# Entropy per sample of a stochastic junction: limits and scaling

A magnetic tunnel junction that switches at random between its parallel and antiparallel states can supply random bits. Three premises define the model:

- The junction has two states and leaves each with the same constant rate $r$ (a symmetric telegraph process, with no memory of earlier switching).
- The process is stationary, so each state has probability $1/2$.
- The state is read without error and without disturbance, at instants separated by $T$.

Entropy is counted in bits, $\ln$ is the natural logarithm, and the entropy per sample $H$ is the entropy of a new sample when all earlier samples are known.

## One dimensionless group

The model has two parameters: a rate $r$ and a time $T$. Their one independent dimensionless combination is

$$x = rT ,$$

the mean number of switching events per sampling interval. The entropy per sample is a pure number, so it must have the form $H(x)$. The entropy per unit time must have the form

$$J = \frac{H(x)}{T} = r\,\frac{H(x)}{x}.$$

A tenfold drop in $r$ therefore changes $H$ exactly as a tenfold drop in $T$ does. It does not change $J$ in the same way, because $J$ also carries the factor $1/T$.

## The entropy function

Let $p(t)$ be the probability that the state at time $t$ differs from the state at time zero. Gain and loss give

$$\frac{dp}{dt} = r(1-p) - rp = r(1-2p), \qquad p(0)=0 .$$

The solution at $t=T$ is the probability that two successive samples differ:

$$q = \frac{1-\varepsilon}{2}, \qquad \varepsilon = e^{-2x}.$$

With the states labelled $+1$ and $-1$, the correlation of successive samples is $(1-q)-q=\varepsilon$.

The samples form a Markov chain, so the most recent sample contains all that the past can tell about the next one. The next sample differs from it with probability $q$, hence

$$H = h_2(q) = -q\log_2 q-(1-q)\log_2(1-q).$$

A block of $n$ samples has entropy $1+(n-1)H$. The first sample contributes a full bit; each later one contributes $H$. The loss comes from correlation, not from bias, since zeros and ones remain equally probable at every $x$.

The slope follows from the chain rule and $(1-q)/q=\coth x$:

$$\frac{dH}{dx}=e^{-2x}\log_2(\coth x).$$

Both factors are positive and decrease with $x$. Thus $H$ rises with $x$ and is concave. Since $H(0)=0$, concavity makes $H/x$ a decreasing function. Two scaling consequences follow:

- At fixed $r$, a longer interval raises the entropy per sample and lowers the entropy per second.
- At fixed $T$, a tenfold drop in rate reduces the entropy per sample by less than a factor of ten.

## Many switches per interval: large $x$

Define the deficit $D=1-H$. Inserting $q=(1-\varepsilon)/2$ gives

$$D=\frac{(1+\varepsilon)\ln(1+\varepsilon)+(1-\varepsilon)\ln(1-\varepsilon)}{2\ln 2}.$$

The derivative of $D\ln 2$ with respect to $\varepsilon$ is $\operatorname{artanh}\varepsilon=\varepsilon+\varepsilon^3/3+\dots$. Integrating from zero, where $D=0$, gives

$$D=\frac{1}{\ln 2}\sum_{k=1}^{\infty}\frac{\varepsilon^{2k}}{2k(2k-1)}
=\frac{e^{-4x}}{2\ln 2}+\frac{e^{-8x}}{12\ln 2}+\dots$$

The linear term is absent because $h_2$ has its maximum at $q=1/2$. The correlation decays as $e^{-2rT}$, while the entropy deficit decays as its square. The first correction, relative to the leading term, is $e^{-4x}/6$.

The series also supplies bounds for every $x>0$. All its terms are positive, which gives the lower bound. For the upper bound, replace each $\varepsilon^{2k}$ by the larger or equal $\varepsilon^2$ and use $\sum_{k\ge1} 1/[2k(2k-1)]=\ln 2$:

$$\frac{e^{-4x}}{2\ln 2}<D<e^{-4x}.$$

For a permitted deficit $\delta<1/(2\ln2)$, these bounds become a design rule:

- necessary: $rT>\frac14\ln\dfrac{1}{2\delta\ln 2}$;
- sufficient: $rT\ge\frac14\ln\dfrac1\delta$.

The two thresholds differ by $\frac14\ln(2\ln2)$, or 0.0817, whatever the value of $\delta$.

## Few switches per interval: small $x$

Here two successive samples usually agree, and a small $q$ controls the entropy. The expansions needed are

$$q=x-x^2+O(x^3),\qquad \ln q=\ln x-x+O(x^2),$$

$$H\ln2=q(1-\ln q)-\frac{q^2}{2}+O(q^3).$$

Substitution gives

$$H=\frac{1}{\ln 2}\left[x(1-\ln x)+x^2\left(\ln x-\frac12\right)+O(x^3\ln x)\right].$$

The leading term is not simply proportional to $x$. A rare switch carries additional information through its unpredictable position in the sample sequence, and this produces the logarithm.

Relative to the leading term, the first correction is

$$-x\,\frac{1/2-\ln x}{1-\ln x}.$$

For $0<x<1$ its magnitude lies between $x/2$ and $x$.

## Regimes of the rate and the interval

| Parameter varied | Regime | Entropy per sample $H$ | Entropy per time $J$ |
|---|---|---|---|
| $r$, at fixed $T$ | $r\ll1/T$ | $rT[1-\ln(rT)]/\ln2$ | $r[1-\ln(rT)]/\ln2$ |
| $r$, at fixed $T$ | $r\gg1/T$ | $1-e^{-4rT}/(2\ln2)$ | $[1-e^{-4rT}/(2\ln2)]/T$ |
| $T$, at fixed $r$ | $T\ll1/r$ | $rT[1-\ln(rT)]/\ln2$ | $r[1-\ln(rT)]/\ln2$ |
| $T$, at fixed $r$ | $T\gg1/r$ | $1-e^{-4rT}/(2\ln2)$ | $[1-e^{-4rT}/(2\ln2)]/T$ |

As $T\to0$ at fixed $r$, $H$ vanishes but $J$ grows logarithmically. Within the model, finer sampling locates each switching time more precisely. As $r\to\infty$ at fixed $T$, $J$ saturates at one bit per interval.

## Where the crossovers lie

A crossover needs a stated criterion. Two useful ones are:

1. **Half a bit per sample.** Solving $H(x)=1/2$ gives $x_{1/2}=$ 0.124. At fixed $r$ the crossover interval is $x_{1/2}/r$; at fixed $T$ the crossover rate is $x_{1/2}/T$.
2. **Meeting of the leading forms.** The expressions $x(1-\ln x)/\ln2$ and $1-e^{-4x}/(2\ln2)$ cross at $x=$ 0.131. Both give 0.572 bits there, while the full function gives 0.515 bits.

Both points lie below one switch per interval. A junction can therefore deliver more than half a bit per sample even when most intervals contain no switch.

Compared with its two leading forms, the full entropy per sample $H(x)$ is lower throughout the crossover, plotted here against $x=rT$, the only parameter. The small-$x$ form approaches the full curve towards the left and the large-$x$ form towards the right. Even the closer of the two is furthest from the full curve where they meet, at $x=$ 0.131.

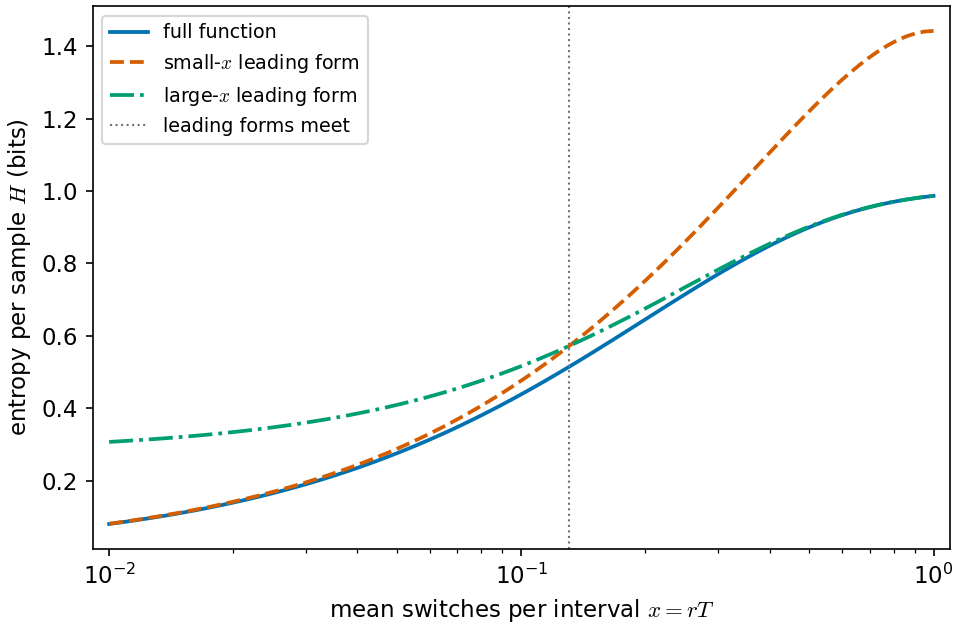

## Temperature as a control parameter

To connect the rate with cooling, add a thermally activated rate law with temperature-independent attempt rate $f_0$ and barrier $E$:

$$r=f_0e^{-\Delta},\qquad \Delta=\frac{E}{k_B\Theta},$$

where $\Theta$ is the absolute temperature. The dimensionless groups are now $f_0T$ and $\Delta$, but entropy still depends on their single combination $x=f_0Te^{-\Delta}$.

On the cold side, where $x\ll1$,

$$H\simeq\frac{f_0Te^{-\Delta}}{\ln2}\left[1+\Delta-\ln(f_0T)\right].$$

On the warm side, where $x\gg1$,

$$D\simeq\frac{1}{2\ln2}\exp\left(-4f_0Te^{-\Delta}\right).$$

The warm side requires $f_0T\gg e^\Delta$. For $f_0T>x_{1/2}$, the half-bit crossover lies at

$$\Theta_{1/2}=\frac{E}{k_B\ln(f_0T/x_{1/2})}.$$

Raising $E$ at fixed $\Theta$ moves the junction towards the cold side; raising $f_0$ moves it towards the warm side. Since $d\ln r/d\ln\Theta=\Delta$, the temperature sensitivity is

$$\frac{dH}{d\ln\Theta}=\Delta\,x e^{-2x}\log_2(\coth x).$$

## Numbers for a cooled CoFeB junction

Consider a model junction with a CoFeB free layer. Its assumed warm switching rate is 10⁶ s⁻¹ and its assumed sampling interval is 2 × 10⁻⁶ s. Cooling reduces the rate tenfold, to 1.00 × 10⁵ s⁻¹, and leaves the two switching rates equal. The numbers below belong to this model.

| Quantity | Warm | Cold, same $T$ | Cold, tenfold $T$ |
|---|---|---|---|
| $T$ (s) | 2 × 10⁻⁶ | 2 × 10⁻⁶ | 2.00 × 10⁻⁵ |
| $x=rT$ | 2 | 0.200 | 2 |
| Change probability $q$ | 0.491 | 0.165 | 0.491 |
| $H$ (bits per sample) | 0.99976 | 0.646 | 0.99976 |
| Deficit $D$ | 2.42 × 10⁻⁴ | 0.354 | 2.42 × 10⁻⁴ |
| Leading form $e^{-4x}/(2\ln2)$ | 2.42 × 10⁻⁴ | 0.324 | 2.42 × 10⁻⁴ |
| $J$ (bits per second) | 5.00 × 10⁵ | 3.23 × 10⁵ | 5.00 × 10⁴ |

Lengthening the interval tenfold restores the entropy per sample, because it restores $x$. It also lowers the entropy per second below that of the cold junction sampled at the original interval. The choice depends on the next stage: a circuit that needs nearly independent raw samples benefits from the longer interval, whereas one that compresses correlated samples can draw on the larger $J$.

For a prescribed deficit $\delta=$ 0.001, the full function requires $x=$ 1.6453. The necessary and sufficient thresholds are 1.6453 and 1.7269. The required interval is 1.65 × 10⁻⁶ s when warm and 1.65 × 10⁻⁵ s when cold.

For the temperature scale, assume $f_0=$ 10⁹ s⁻¹ and a warm temperature of 300 K. The warm rate then implies $E=$ 179 meV, and the tenfold drop occurs on cooling to

$$\Theta_c=\Theta_w\frac{\ln(f_0/r_w)}{\ln(10f_0/r_w)},$$

where the subscripts $w$ and $c$ mean warm and cold. This is 225 K. At the original sampling interval, the half-bit temperature is 214 K, so the cooled junction remains above that crossover. To first order, a temperature rise of one percent changes $H$ by 1.34 × 10⁻⁴ bits when warm and by 0.0289 bits when cold.

## A stricter measure: predictability

Shannon entropy measures average information. If the concern is the chance of guessing a whole sequence, use the min-entropy, defined as minus the base-2 logarithm of the largest sequence probability.

A sequence of $n$ samples with $m$ changes has probability $\frac12q^m(1-q)^{n-1-m}$. Since $q<1/2$, the most probable sequences have no changes. Each sample after the first therefore adds

$$K=-\log_2(1-q)=\frac{x-\ln(\cosh x)}{\ln2}.$$

Its limiting forms are

$$K=\frac{x-x^2/2+O(x^4)}{\ln2}\quad(x\ll1),$$

$$1-K=\log_2(1+\varepsilon)=\frac{e^{-2x}-e^{-4x}/2+\dots}{\ln2}\quad(x\gg1).$$

The min-entropy deficit is linear in the correlation, so its decay exponent is half that of the Shannon deficit. In the model junction, $K$ is 0.974 bits per sample when warm and 0.260 when cold at the same interval. Setting $1-K=\delta$ gives

$$x=-\frac12\ln(2^\delta-1).$$

For the same prescribed $\delta$, this is $x=$ 3.64, or an interval of 3.64 × 10⁻⁵ s for the cold junction. The sampling interval must therefore be chosen together with the entropy measure: $e^{-4rT}$ governs average information at long intervals, and $e^{-2rT}$ governs predictability.